Henry's law in the division of the oxidation affinity

Statement

Silicon oxidises by Si + O₂ → SiO₂ beneath an oxide of thickness x. Molecular O₂ diffuses through the oxide with constant diffusivity D and is consumed at the inner interface with rate constant k. Let κ = kx/D. If dissolved O₂ obeys Henry's law, the free energy dissipated in the oxide per mole of O₂ is

Φ_H = RT ln(1 + κ).

The assumption examined here is Henry's law. Let it be replaced by a finite density N of identical dissolution sites, each holding at most one O₂ molecule, with no other interaction between the molecules. Then

Φ = RT ln[1 + (1 + s)κ], with s = C₁p/(Np°).

Here p is the O₂ pressure, p° = 1 bar, and C₁ is the concentration that Henry's law gives at p°. The first correction is

Φ − Φ_H ≈ RT s κ/(1 + κ).

The interface loses what the oxide gains, because the total affinity is fixed by the gas and the two solids.

Premises and conventions

The flux J is steady and positive towards the silicon. The coordinate z runs from 0 at the gas side to x at the interface. C is the number of dissolved O₂ molecules per volume, and μ is their chemical potential per mole. The gas is ideal and in equilibrium with the outer face of the oxide, so no affinity is spent on the gas side. The interface reaction has no reverse rate and is first order in concentration: J = kCᵢ, where Cᵢ = C(x). This last convention matters, since concentration and activity cease to be proportional once Henry's law is dropped. D, k and the standard potential μ° of dissolved O₂ are independent of position and pressure.

Where Henry's law enters

Steady diffusion and the interface rate give

D(C₀ − Cᵢ)/x = kCᵢ, hence C₀/Cᵢ = 1 + κ.

This is a ratio of concentrations. The dissipation per mole is a difference of chemical potentials, Φ = μ(0) − μ(x). Henry's law joins the two: with μ = μ° + RT ln(C/N), the difference is RT ln(C₀/Cᵢ), which is Φ_H. The pressure has cancelled, because it multiplies C₀ and Cᵢ alike.

Proof with a finite number of sites

1. Chemical potential. Let θ = C/N be the occupied fraction of sites. The free energy per mole of sites is

g = θμ° + RT[θ ln θ + (1 − θ) ln(1 − θ)].

Its derivative with respect to θ is

μ = μ° + RT ln[θ/(1 − θ)].

The activity is therefore a = θ/(1 − θ), which reduces to Henry's form as θ → 0.

2. Outer face. Equilibrium with an ideal gas makes a proportional to p. The limit of small θ fixes the factor, so a₀ = C₁p/(Np°) = s. The occupied fraction there is θ₀ = s/(1 + s).

3. Diffusion. A molecule can jump to a neighbouring site if that site is empty. For equal jump rates in both directions, the net flux between sites 1 and 2 is proportional to the mean of

n₁(1 − n₂) − n₂(1 − n₁) = n₁ − n₂,

where n is 1 for an occupied site and 0 for an empty one. The products cancel, so Fick's law J = −D dC/dz keeps its constant D. The concentration ratio is again 1 + κ, and θᵢ = θ₀/(1 + κ).

4. Inner face. Inserting θ₀ gives

θᵢ = s/[(1 + s)(1 + κ)],
aᵢ = θᵢ/(1 − θᵢ) = s/[1 + (1 + s)κ].

5. Dissipation. Since Φ = RT ln(a₀/aᵢ),

Φ = RT ln[1 + (1 + s)κ].

The same result follows from the local force. Differentiating μ and using Fick's law gives

−dμ/dz = RT J/[DC(1 − θ)].

At given J and C, the factor 1/(1 − θ) raises the force needed to drive the flux. Integration from 0 to x returns Φ.

The first correction

Subtracting the Henry value gives the full difference within the site model:

Φ − Φ_H = RT ln[1 + sκ/(1 + κ)].

Its expansion in s is

Φ − Φ_H = RT[sκ/(1 + κ) − s²κ²/(2(1 + κ)²) + …].

The leading term is proportional to pressure, whereas Φ_H does not contain the pressure. It vanishes for a vanishing oxide thickness and tends to RT s for a thick oxide. Because ln(1 + y) < y for y > 0 and κ/(1 + κ) < 1, the difference obeys

0 < Φ − Φ_H < RT s

for every positive thickness. This bound contains neither D nor k.

The interface share

The total affinity per mole of O₂ is A = μ(O₂, gas) + μ(Si) − μ(SiO₂). The interface receives A − Φ. At fixed temperature, pressure and state of the solids, A is the same with and without Henry's law. The interface share therefore changes by −(Φ − Φ_H).

Size for a 50 nm oxide at 900 °C and 10 bar

The following parameters define a model oxide:

• assumed diffusivity D = 3 × 10⁻⁹ cm²/s
• assumed interface rate constant k = 2 × 10⁻⁴ cm/s
• assumed Henry concentration at 1 bar C₁ = 5 × 10¹⁶ cm⁻³
• assumed site density N = 10²¹ cm⁻³

They give κ = 0.333 and s = 5.00 × 10⁻⁴. The energies per mole of O₂ are:

• oxide share with Henry's law, Φ_H: 2806.1 J/mol
• oxide share with finite sites, Φ: 2807.3 J/mol
• full difference, Φ − Φ_H: 1.22 J/mol
• leading correction, RT sκ/(1 + κ): 1.22 J/mol
• upper bound at any thickness, RT s: 4.88 J/mol

Dropping Henry's law thus raises the oxide share by 0.043 percent of its Henry value and lowers the interface share by the same 1.22 J/mol. These are results of the model oxide. At fixed κ, the leading correction scales as C₁p/N, so halving the assumed site density doubles it.

Oxide thickness x is varied in the plot of the full difference Φ − Φ_H, while the temperature of 900 °C, the pressure of 10 bar and the model values of D, k, C₁ and N are held fixed. The difference is close to zero for a thin oxide and levels off below the bound RT s for a thick one. At the marked thickness of 50 nm it has reached 25 percent of that bound.

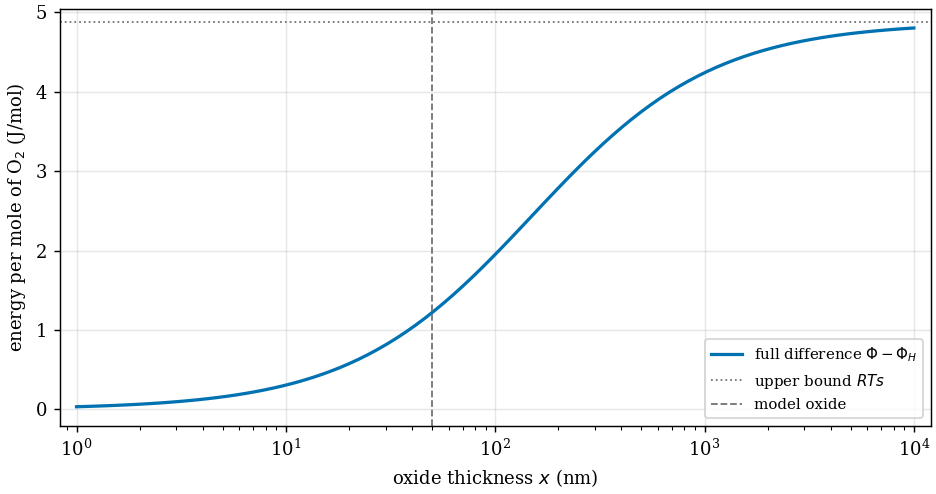

